\section*{How electrons cool when a pulsed plasma is switched off}

\subsection*{Model and conventions}

The power of a low-pressure plasma source is cut at $t=0$. From then on the plasma loses electrons and ions to the walls, and the electrons cool. The problems below build the laws for both decays. Each one but the last ends with a pause: write down your prediction before you read on.

The symbols are as follows. The charge $e$ is positive, $m$ is the electron mass, $M$ the ion mass, $k$ the Boltzmann constant. The electron temperature $T(t)$ is uniform in space, and $n(t)$ is the volume average of the electron density. The index 0 marks values at $t=0$.

The model rests on these premises:
\begin{itemize}
\item There is one species of singly charged positive ion and no negative ion. The plasma is quasi-neutral.
\item The electrons stay Maxwellian, and the ions are cold compared with them.
\item Every wall element floats, so it draws equal electron and ion fluxes. The sheath is collisionless and adjusts at once to the present $T$.
\item Ions enter the sheath at the Bohm speed $u_B=\sqrt{kT/M}$.
\item After $t=0$ there is no heating, no ionization and no recombination in the volume. Until Problem 6, electrons exchange no energy with the gas.
\end{itemize}

\subsection*{Problem 1. The barrier at the wall}

The sheath edge has potential zero and the wall has potential $-V_s$, with $V_s>0$. Find $s=eV_s/kT$.

\paragraph{Solution.} Let $v$ be the velocity component towards the wall, and $n_s$ the density at the sheath edge. An electron reaches the wall if $mv^2/2>eV_s$, that is, if $v>v_c=\sqrt{2eV_s/m}$. The electron flux to the wall is therefore
\begin{equation}
\Gamma_e=n_s\sqrt{\frac{m}{2\pi kT}}\int_{v_c}^{\infty}v\,e^{-mv^2/2kT}\,dv
=n_s\sqrt{\frac{kT}{2\pi m}}\;e^{-s}.
\end{equation}
The ion flux is $n_su_B=n_s\sqrt{kT/M}$. Setting the two equal removes both $n_s$ and $T$:
\begin{equation}
e^{-s}=\sqrt{\frac{2\pi m}{M}},\qquad
s=\frac{eV_s}{kT}=\frac12\ln\frac{M}{2\pi m}.
\end{equation}
The number $s$ depends on the mass ratio alone. As the electrons cool, the voltage $V_s$ shrinks in proportion to $T$, and the barrier keeps the same height in units of $kT$.

\paragraph{Pause and predict.} The mean kinetic energy in the plasma is $\frac32kT$. Does an electron that escapes over the barrier take away more than this, or less?

\subsection*{Problem 2. The energy bill for one lost pair}

Find the energy $\varepsilon$ that the electron population loses for each electron--ion pair that reaches the wall. Each ion starts from rest and meets no friction on its way to the sheath edge. Changes in the energy of ion flow stored in the plasma are left out, as is the directed energy of the electrons.

\paragraph{Solution.} The bill has two parts.

\emph{The escaping electron.} Take the average over the electrons that cross the barrier, weighted by their flux. With $w=mv^2/2kT$, the motion towards the wall contributes, at the sheath edge,
\begin{equation}
kT\,\frac{\int_s^\infty w\,e^{-w}\,dw}{\int_s^\infty e^{-w}\,dw}=(1+s)\,kT .
\end{equation}
The two directions along the wall contribute $\frac12kT$ each. The electron thus leaves the plasma with $2kT+eV_s$. It gives up $eV_s$ while climbing the sheath and lands with $2kT$.

\emph{The ion.} The field in the plasma accelerates the ion to $u_B$, which takes
\begin{equation}
\tfrac12Mu_B^2=\tfrac12kT .
\end{equation}
Electrons and ions flow outwards with equal fluxes and opposite charges. The work that the field does on the ions is therefore equal to the work that the electrons do against the field. The electrons pay this half $kT$ too.

The sum is
\begin{equation}
\varepsilon=\tfrac52kT+eV_s=\left(\tfrac52+s\right)kT .
\end{equation}
This exceeds $\frac32kT$ for every $s>0$. The escape over the barrier selects fast electrons, and those left behind have a lower mean energy.

\paragraph{Pause and predict.} The bill is now known per pair. How does the rate at which pairs are lost depend on $T$?

\subsection*{Problem 3. The loss rate and the effective length}

The plasma fills a cylinder of radius $R$ and length $L$. The density at the sheath edge is $h_Ln$ at the two end faces and $h_Rn$ at the side wall, where $h_L$ and $h_R$ are constants. Write the particle balance as $dn/dt=-\nu n$ and find $\nu$.

\paragraph{Solution.} The number of electrons in the volume is $\pi R^2L\,n$. The end faces have total area $2\pi R^2$ and the side wall has area $2\pi RL$, so
\begin{equation}
\pi R^2L\,\frac{dn}{dt}=-\left(2\pi R^2h_L+2\pi RL\,h_R\right)n\,u_B .
\end{equation}
Division by the volume gives
\begin{equation}
\nu=\frac{u_B}{d_{\rm eff}},\qquad
d_{\rm eff}=\frac{RL}{2\,(Rh_L+Lh_R)} .
\end{equation}
The length $d_{\rm eff}$ is constant, because $h_L$ and $h_R$ are. All time dependence of $\nu$ comes from the Bohm speed:
\begin{equation}
\nu=\nu_0\sqrt{\frac{T}{T_0}},\qquad \nu_0=\frac{1}{d_{\rm eff}}\sqrt{\frac{kT_0}{M}} .
\end{equation}
Cooler electrons pull the ions out more slowly, so cooling protects the density.

\paragraph{Pause and predict.} Suppose each lost pair cost the electrons just the mean energy $\frac32kT$. What would happen to $T$?

\subsection*{Problem 4. From two balances to one exponent}

Combine the particle and energy balances into an equation for $T$ alone, and find how $T$ depends on $n$.

\paragraph{Solution.} The thermal energy of the electrons per unit volume is $\frac32nkT$. Pairs are lost at the rate $\nu n$ per unit volume, and each costs $\varepsilon$:
\begin{equation}
\frac{d}{dt}\left(\tfrac32nkT\right)=-\nu n\left(\tfrac52+s\right)kT .
\end{equation}
Expand the derivative and insert $dn/dt=-\nu n$:
\begin{equation}
\tfrac32n\frac{dT}{dt}-\tfrac32\nu nT=-\nu n\left(\tfrac52+s\right)T .
\end{equation}
Now solve for the relative cooling rate:
\begin{equation}
\frac1T\frac{dT}{dt}=-b\,\nu,\qquad
b=\frac23\left(\frac{eV_s}{kT}+\frac52\right)-1 .
\end{equation}
The term $-1$ answers the last question. If each pair cost $\frac32kT$, the bracket would be $\frac32$ and $b$ would vanish. The plasma would then thin out at constant temperature. Cooling comes from the excess of $\varepsilon$ over the mean energy.

With the result of Problem 1 the exponent becomes
\begin{equation}
b=\frac13\left(2+\ln\frac{M}{2\pi m}\right).
\end{equation}
It exceeds 1 when $\ln(M/2\pi m)>1$.

Since $d\ln n/dt=-\nu$, the cooling equation says that $d\ln T=b\,d\ln n$. Integration from the start gives
\begin{equation}
\frac{T}{T_0}=\left(\frac{n}{n_0}\right)^{b}.
\end{equation}
Time has dropped out. For $b>1$ the temperature has, at every $t>0$, fallen by a larger factor than the density.

\paragraph{Pause and predict.} If $\nu$ were constant, $T$ would decay exponentially. But $\nu$ falls with $T$. Will the true decay at late times be faster or slower than exponential?

\subsection*{Problem 5. The decay in time}

Find $T(t)$ and $n(t)$, and the time each takes to fall to one half.

\paragraph{Solution.} Put $y=T/T_0$. The cooling equation becomes
\begin{equation}
\frac{dy}{dt}=-b\,\nu_0\,y^{3/2},\qquad y(0)=1 .
\end{equation}
Separate the variables and integrate:
\begin{equation}
b\nu_0t=\int_y^1x^{-3/2}\,dx=2\left(y^{-1/2}-1\right).
\end{equation}
Hence
\begin{equation}
T=T_0\left(1+\tfrac12b\nu_0t\right)^{-2}.
\end{equation}
The relation between $T$ and $n$ from Problem 4 then gives
\begin{equation}
n=n_0\left(1+\tfrac12b\nu_0t\right)^{-2/b}.
\end{equation}
Both decays are power laws at late times, $T\propto t^{-2}$ and $n\propto t^{-2/b}$, and so slower than exponential.

Set each law equal to one half of its initial value:
\begin{equation}
t_T=\frac{2}{b\nu_0}\left(\sqrt2-1\right),\qquad
t_n=\frac{2}{b\nu_0}\left(2^{b/2}-1\right).
\end{equation}
Their ratio is
\begin{equation}
\frac{t_n}{t_T}=\frac{2^{b/2}-1}{\sqrt2-1}.
\end{equation}
For $b>1$ this ratio is larger than $b$. To see it, expand $(2^{b/2}-1)/b$ in powers of $b$. All coefficients are positive, so the quotient grows with $b$, and at $b=1$ it equals $\sqrt2-1$.

\paragraph{Pause and predict.} The gas pressure has not appeared so far. Now let the electrons also lose energy in elastic collisions with the gas. The temperature will fall faster. Will the density fall faster as well?

\subsection*{Problem 6. Adding elastic collisions}

The gas molecules have mass $M_g\gg m$ and are taken to be at rest. The momentum-transfer frequency $\nu_m$ does not depend on the electron speed. Extend both decay laws.

\paragraph{Solution.} An electron of speed $v$ is deflected by an angle $\theta$. To lowest order in $m/M_g$ its speed is unchanged, and the square of the momentum given to the molecule is $2m^2v^2(1-\cos\theta)$. The molecule therefore gains the energy
\begin{equation}
\frac{2m^2v^2(1-\cos\theta)}{2M_g}=\frac{2m}{M_g}\,(1-\cos\theta)\,\frac{mv^2}{2}.
\end{equation}
The frequency $\nu_m$ counts collisions with the weight $1-\cos\theta$. The mean electron energy thus decays by this channel at the rate
\begin{equation}
\gamma=\frac{2m}{M_g}\,\nu_m .
\end{equation}
The energy balance acquires the term $-\gamma\,\frac32nkT$, and the cooling equation becomes
\begin{equation}
\frac{dT}{dt}=-b\,\nu_0\sqrt{\frac{T}{T_0}}\;T-\gamma T .
\end{equation}
The substitution $u=\sqrt{T_0/T}$ makes it linear:
\begin{equation}
\frac{du}{dt}=\tfrac12\left(b\nu_0+\gamma u\right),\qquad u(0)=1 .
\end{equation}
Its solution is $u=e^{\gamma t/2}B(t)$ with
\begin{equation}
B(t)=1+\frac{b\nu_0}{\gamma}\left(1-e^{-\gamma t/2}\right),
\end{equation}
and therefore
\begin{equation}
T=T_0\,e^{-\gamma t}\,B^{-2}.
\end{equation}
For the density, use $d\ln n/dt=-\nu_0/u$. Since $dB/dt=\frac12b\nu_0e^{-\gamma t/2}$, this rate equals $-(2/b)\,d\ln B/dt$, and
\begin{equation}
n=n_0\,B^{-2/b}.
\end{equation}
For $\gamma\to0$ the function $B$ tends to $1+\frac12b\nu_0t$, and Problem 5 is recovered. For $\gamma>0$ and $t>0$ it is smaller than this, because $1-e^{-x}<x$ for $x>0$. The density therefore falls more slowly: collisions cool the electrons, and cooler electrons drive a smaller Bohm flux.

\paragraph{Pause and predict.} In a hydrogen plasma, how much of the density will be left when the temperature has dropped to less than a tenth?

\subsection*{Problem 7. A pulsed hydrogen source}

An inductive source for wafer processing runs in $\mathrm{H_2}$ at 0.5 Pa. At the end of the pulse $kT_0=3$ eV. Take $\mathrm{H_3^+}$, of mass 3.024 amu, as the one ion species of the model; the gas molecule has mass 2.016 amu. The chamber has an assumed radius of 15 cm and an assumed length of 15 cm. The edge ratios are assumed to be $h_L=0.45$ and $h_R=0.4$. The momentum-transfer frequency is assumed to be $\nu_m=\kappa p$, with $\kappa=25$ $\mathrm{\mu s^{-1}\,Pa^{-1}}$. Inelastic collisions are left out. Follow $T$ and $n$ for 20 $\mu$s.

\paragraph{Solution.} Start with the quantities that depend on mass alone. Problem 1 gives $s=3.39$, and Problem 4 gives $b=2.93$. At the start of the afterglow the sheath voltage is 10.2 V, and each lost pair costs the electrons 17.7 eV. The mean kinetic energy is 4.50 eV.

Next come the rates. The effective length is $d_{\rm eff}=8.82$ cm and the initial Bohm speed is 9.78 km/s, so that $\nu_0=111$ $\mathrm{ms^{-1}}$. The half-times without gas collisions are
\begin{equation}
t_T=2.55\ \mathrm{\mu s},\qquad t_n=10.8\ \mathrm{\mu s},
\end{equation}
with the ratio $t_n/t_T=4.24$.

The pressure enters through $\nu_m=12.5$ $\mathrm{\mu s^{-1}}$, which gives $\gamma=6.80$ $\mathrm{ms^{-1}}$. At $t=0$ the wall cools the electrons 47.7 times as fast as elastic collisions do.

The decay laws of Problems 5 and 6 now give the table.

\begin{center}
\begin{tabular}{ccccc}
 & \multicolumn{2}{c}{walls alone} & \multicolumn{2}{c}{walls and elastic collisions}\\
$t$ ($\mu$s) & $kT$ (eV) & $n/n_0$ & $kT$ (eV) & $n/n_0$\\
\hline
5 & 0.915 & 0.666 & 0.891 & 0.668\\
10 & 0.436 & 0.517 & 0.416 & 0.521\\
20 & 0.167 & 0.372 & 0.153 & 0.379
\end{tabular}
\end{center}

After 20 $\mu$s the temperature is below a tenth of its initial value in both versions, while more than a third of the density remains. Elastic collisions lower the final temperature by 8.11\% and leave slightly more plasma behind.

The decay laws of Problem 5, for walls alone, are plotted here for the hydrogen plasma with $kT_0=3$ eV and $d_{\rm eff}=8.82$ cm held fixed. The temperature drops steeply and crosses one half after 2.55 $\mu$s, while the density takes 10.8 $\mu$s to reach the same level.

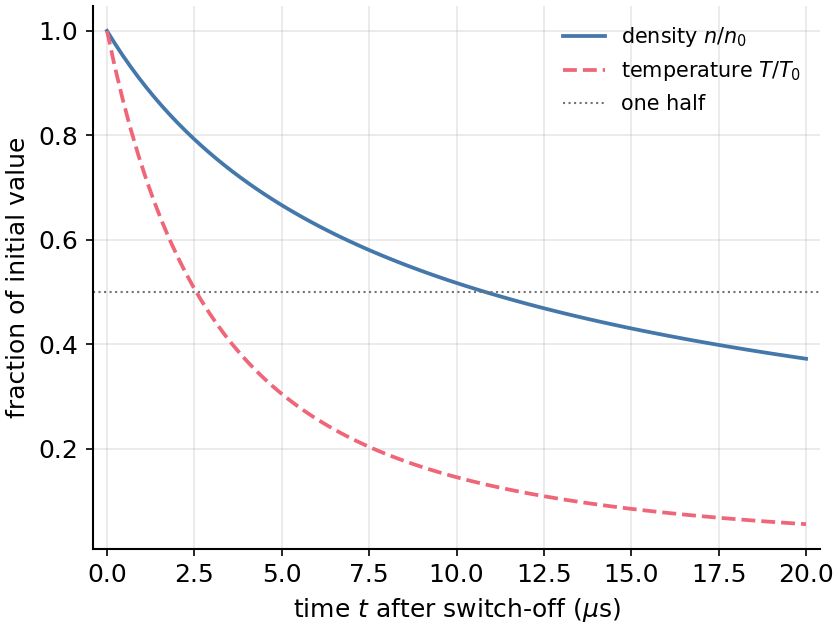

The premise of cold ions can be checked as well. With ions at an assumed 300 K, the electron temperature stays more than five times the ion temperature throughout the table.

Within this model, the electron temperature of the hydrogen plasma falls by a larger factor than the density. The sheath voltage falls in the same proportion as $T$: after 20 $\mu$s, with elastic collisions included, it is 0.519 V.